## Inferring a below-gap dielectric function from propagated vector potentials

### Two ways to apply a uniform field

Hartree atomic units with Gaussian fields are used, the electron has charge $-1$, and Fourier components multiply $e^{-i\omega t}$. The nuclei are fixed, the Kohn–Sham potential is local, and the functional contributes no uniform exchange-correlation vector potential. A uniform electric field is written as $E=-\dot A/c$. The cell-periodic part of each orbital then obeys

$$
i\,\partial_t u_{n\mathbf k}=\left[\tfrac12\left(-i\nabla+\mathbf k+\mathbf A(t)/c\right)^2+v_s(\mathbf r,t)\right]u_{n\mathbf k}.
$$

The field enters as $\mathbf k\to\mathbf k+\mathbf A/c$, so the Hamiltonian stays periodic and so does $u_{n\mathbf k}$. The vector potential in this equation is the total macroscopic one. The cell-averaged charge current density is

$$
\mathbf J=-\frac1V\sum_{n\mathbf k}f_{n\mathbf k}\int_V u^*_{n\mathbf k}\left(-i\nabla+\mathbf k+\mathbf A/c\right)u_{n\mathbf k}\,d^3r ,
$$

where $f_{n\mathbf k}$ contains the occupation and the weight of the $\mathbf k$ point.

Let the field point along the threefold axis of alpha-quartz. A threefold rotation leaves the field unchanged, so the linear current lies along the same axis and scalars suffice.

**Total field prescribed.** With $A_{\rm tot}$ given, $\sigma=J/E$. The induced polarisation satisfies $J=-i\omega P$, hence

$$
\varepsilon_M=1+\frac{4\pi P}{E}=1+\frac{4\pi i\sigma}{\omega}.
$$

Inserting $E=i\omega A_{\rm tot}/c$ gives a directly readable ratio,

$$
s\equiv\frac{4\pi cJ}{\omega^2A_{\rm tot}}=\varepsilon_M-1. \tag{1}
$$

**External field prescribed.** For a longitudinal field in the long-wavelength limit, Gauss's law gives $E_{\rm tot}=E_{\rm ext}-4\pi P$. The induced part obeys $-\dot A_{\rm ind}/c=-4\pi P$, and one time derivative yields

$$
\ddot A_{\rm ind}=4\pi cJ,\qquad A_{\rm tot}=A_{\rm ext}+A_{\rm ind}. \tag{2}
$$

Here $E_{\rm ext}=E_{\rm tot}+4\pi P=D$. Therefore

$$
r\equiv\frac{A_{\rm tot}(\omega)}{A_{\rm ext}(\omega)}=\frac{E_{\rm tot}}{D}=\frac1{\varepsilon_M}. \tag{3}
$$

### The data

The following readings were made for this exercise. They imitate a calculation for alpha-quartz in which a weak harmonic $A_{\rm ext}$ is prescribed and equation (2) is propagated with the orbitals. Each $r$ is the ratio of the driven components at the drive frequency. The drives lie below the gap, and $A_{\rm tot}$ is in phase with $A_{\rm ext}$, so $\varepsilon_M$ is real. The errors of the four ratios are independent, with mean zero and standard deviation $u_r=$ 0.0005, rounding included.

| $\hbar\omega$ (eV) | $r=A_{\rm tot}/A_{\rm ext}$ |
|---:|---:|
| 2 | 0.4195 |
| 4 | 0.4016 |
| 6 | 0.3706 |
| 8 | 0.3223 |

A separate run prescribes $A_{\rm tot}$ at $\hbar\omega=$ 5 eV. Its reading, also made for the exercise, is $s=$ 1.573 with standard deviation 0.002. It is kept out of the fit.

The task is to infer the resonance frequency and the strength of a model in which one undamped oscillator represents the electronic absorption:

$$
\ddot P+\omega_0^2P=\frac{\omega_p^2}{4\pi}E_{\rm tot},
\qquad
\varepsilon_M(\omega)=1+\frac{\omega_p^2}{\omega_0^2-\omega^2}. \tag{4}
$$

### Turning the problem into a straight line

Equations (3) and (4) give

$$
y\equiv\frac{r}{1-r}=\frac1{\varepsilon_M-1}=\frac{\omega_0^2-\omega^2}{\omega_p^2}.
$$

With $x=(\hbar\omega)^2$ this is a line,

$$
y=\alpha-\beta x,\qquad \alpha=\frac{\omega_0^2}{\omega_p^2},\qquad \beta=\frac1{(\hbar\omega_p)^2}. \tag{5}
$$

Two distinct drive frequencies determine both parameters; the four readings leave two degrees of freedom for a test.

Since $dy/dr=(1-r)^{-2}$, a reading error becomes, to first order,

$$
u_j=\frac{u_r}{(1-r_j)^2}.
$$

Minimise $\chi^2=\sum_jw_j(y_j-\alpha+\beta x_j)^2$ with $w_j=1/u_j^2$. Define $S_m=\sum_jw_jx_j^m$ and $T_m=\sum_jw_jx_j^my_j$. Setting the two derivatives to zero gives

$$
S_0\alpha-S_1\beta=T_0,\qquad -S_1\alpha+S_2\beta=-T_1,
$$

and, with $\Delta=S_0S_2-S_1^2$,

$$
\alpha=\frac{S_2T_0-S_1T_1}{\Delta},\qquad
\beta=\frac{S_1T_0-S_0T_1}{\Delta}. \tag{6}
$$

The transformed data and the residuals of the fit are as follows.

| $\hbar\omega$ (eV) | $y$ | $u_j$ | $(y-\alpha+\beta x)/u_j$ |
|---:|---:|---:|---:|
| 2 | 0.7227 | 0.0015 | 0.99 |
| 4 | 0.6711 | 0.0014 | -0.60 |
| 6 | 0.5888 | 0.0013 | -0.87 |
| 8 | 0.4756 | 0.0011 | 0.49 |

The fit gives $\alpha=$ 0.7376 and $\beta=$ 0.004102 eV$^{-2}$, with $\chi^2=$ 2.3. For Gaussian errors and two degrees of freedom, the probability of a larger $\chi^2$ is $e^{-\chi^2/2}=$ 0.31. The residuals therefore give no reason to reject the line at the five-percent level.

### How the errors carry through

At data that lie on a line, every set of positive weights returns the same $\alpha$ and $\beta$. To first order about such data, errors in the weights therefore drop out, and the weights may be held fixed. Equation (6) is then linear in the $y_j$. Its covariance matrix is the inverse of the matrix of the normal equations:

$$
\operatorname{var}\alpha=\frac{S_2}{\Delta},\qquad
\operatorname{var}\beta=\frac{S_0}{\Delta},\qquad
\operatorname{cov}(\alpha,\beta)=\frac{S_1}{\Delta}. \tag{7}
$$

With the weighted mean $\bar x=S_1/S_0$, one has $\Delta/S_0=\sum_jw_j(x_j-\bar x)^2$. At fixed weights, a wider spread of the squared frequencies thus reduces the error of $\beta$.

The correlation coefficient of $\alpha$ and $\beta$ is $S_1/\sqrt{S_0S_2}=$ 0.84. It must be kept when the physical parameters are formed. From $\omega_0^2\propto\alpha/\beta$ and $\omega_p^2\propto1/\beta$,

$$
\frac{2\,\delta\omega_0}{\omega_0}=\frac{\delta\alpha}{\alpha}-\frac{\delta\beta}{\beta},\qquad
\frac{2\,\delta\omega_p}{\omega_p}=-\frac{\delta\beta}{\beta}.
$$

Squaring and averaging gives

$$
\frac{u(\omega_0)}{\omega_0}=\frac12\left[\frac{\operatorname{var}\alpha}{\alpha^2}+\frac{\operatorname{var}\beta}{\beta^2}-\frac{2\operatorname{cov}(\alpha,\beta)}{\alpha\beta}\right]^{1/2},
\qquad
\frac{u(\omega_p)}{\omega_p}=\frac{\sqrt{\operatorname{var}\beta}}{2\beta}. \tag{8}
$$

The positive covariance lowers the error of $\omega_0$: errors that raise the intercept and the steepness together partly cancel in their ratio. The low-frequency electronic constant follows from $\varepsilon_M(0)=1+1/\alpha$, with $u=\sqrt{\operatorname{var}\alpha}/\alpha^2$.

| Inferred quantity | Value | Standard uncertainty |
|---|---:|---:|
| $\hbar\omega_0$ (eV) | 13.41 | 0.04 |
| $\hbar\omega_p$ (eV) | 15.61 | 0.05 |
| $\varepsilon_M(0)$ | 2.356 | 0.002 |

The strength can also be expressed as a number $N$ of free electrons per cell with the same $\omega_p$. Take the cell of the calculation to have the compiled lattice constants $a_h=$ 4.9137 Å and $c_h=$ 5.4047 Å at 298 K (Sutter 2016). On hexagonal axes $V=\sqrt3\,a_h^2c_h/2=$ 113.0 Å$^3$. In SI form,

$$
N=\frac{\epsilon_0m_eV\omega_p^2}{e^2}.
$$

This gives $N=$ 20.0 with standard uncertainty 0.1. The cell is treated as exact, so $u(N)/N=\sqrt{\operatorname{var}\beta}/\beta$. These parameters belong to the one-oscillator model and the made data.

### What the line cannot reveal

Suppose $A_{\rm ext}$ is mistaken for the total vector potential. Equation (2) gives $4\pi cJ=-\omega^2A_{\rm ind}$, so the ratio in (1) becomes

$$
s'=\frac{4\pi cJ}{\omega^2A_{\rm ext}}=-\frac{A_{\rm ind}}{A_{\rm ext}}=1-r.
$$

The apparent dielectric function is $\varepsilon'=1+s'=2-r$ instead of $1/r$. It satisfies

$$
\frac1{\varepsilon'-1}=\frac1{1-r}=1+y=\frac{\omega_L^2-\omega^2}{\omega_p^2},\qquad \omega_L^2=\omega_0^2+\omega_p^2. \tag{9}
$$

The mistaken analysis finds another perfect line for model data. Its slope, residuals, weights and $\chi^2$ equal those of the correct analysis, while its intercept is larger by one. It returns the correct strength but reports $\hbar\omega_L=$ 20.58 eV as the resonance instead of $\hbar\omega_0$.

The time domain identifies the two frequencies. Let the prescribed vector potential be a step $A_0\theta(t)$, with the system at rest before it. If the step is in $A_{\rm tot}$, the field impulse in (4) produces

$$
J(t)=-\frac{\omega_p^2A_0}{4\pi c}\cos\omega_0t\qquad(t>0).
$$

If the step is in $A_{\rm ext}$, the induced field $-4\pi P$ adds $\omega_p^2P$ to the restoring term. The oscillation frequency becomes $\omega_L$, and two integrations of (2) give

$$
\frac{A_{\rm tot}(t)}{A_0}=1-\frac{\omega_p^2}{\omega_L^2}\left(1-\cos\omega_Lt\right)\qquad(t>0). \tag{10}
$$

Thus prescribing the total field exposes the pole of $\varepsilon_M$, whereas prescribing the external field exposes the pole of $1/\varepsilon_M$.

### The independent run decides

At $x_5=(\hbar\omega_5)^2$ for the separate run, the correct analysis predicts

$$
s_5=\frac1{\alpha-\beta x_5},\qquad
u(s_5)=s_5^2\left[\operatorname{var}\alpha+x_5^2\operatorname{var}\beta-2x_5\operatorname{cov}(\alpha,\beta)\right]^{1/2}.
$$

The prediction is 1.575 with standard uncertainty 0.002. The reading 1.573 differs from it by 0.64 combined standard deviations. The mistaken analysis instead predicts $1/(1+\alpha-\beta x_5)=$ 0.612, which differs from the reading by 480 combined standard deviations. The separate run therefore rejects the mistaken assignment and supports $r=1/\varepsilon_M$, with the parameters inferred above.

The four readings follow a straight line under either assignment, and the two lines are parallel, but the separate run falls on the lower, correct one. Plotted against $(\hbar\omega)^2$ is $1/(\varepsilon-1)$ for the correct $\varepsilon_M=1/r$ and the mistaken $\varepsilon'=2-r$, together with $1/s$ from the separate run. Both lines use the fitted $\alpha=$ 0.7376 and $\beta=$ 0.004102 eV$^{-2}$.

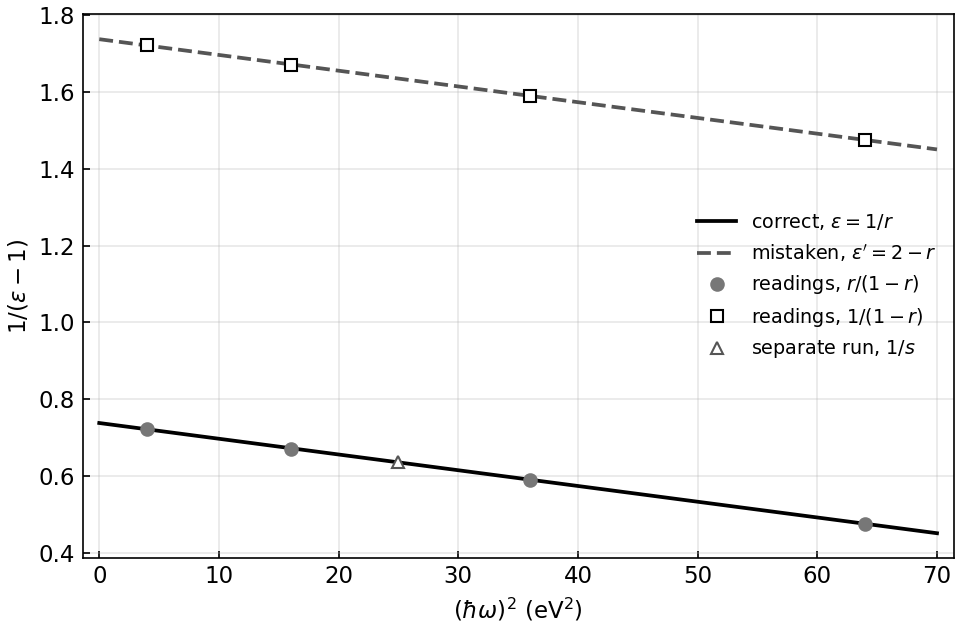

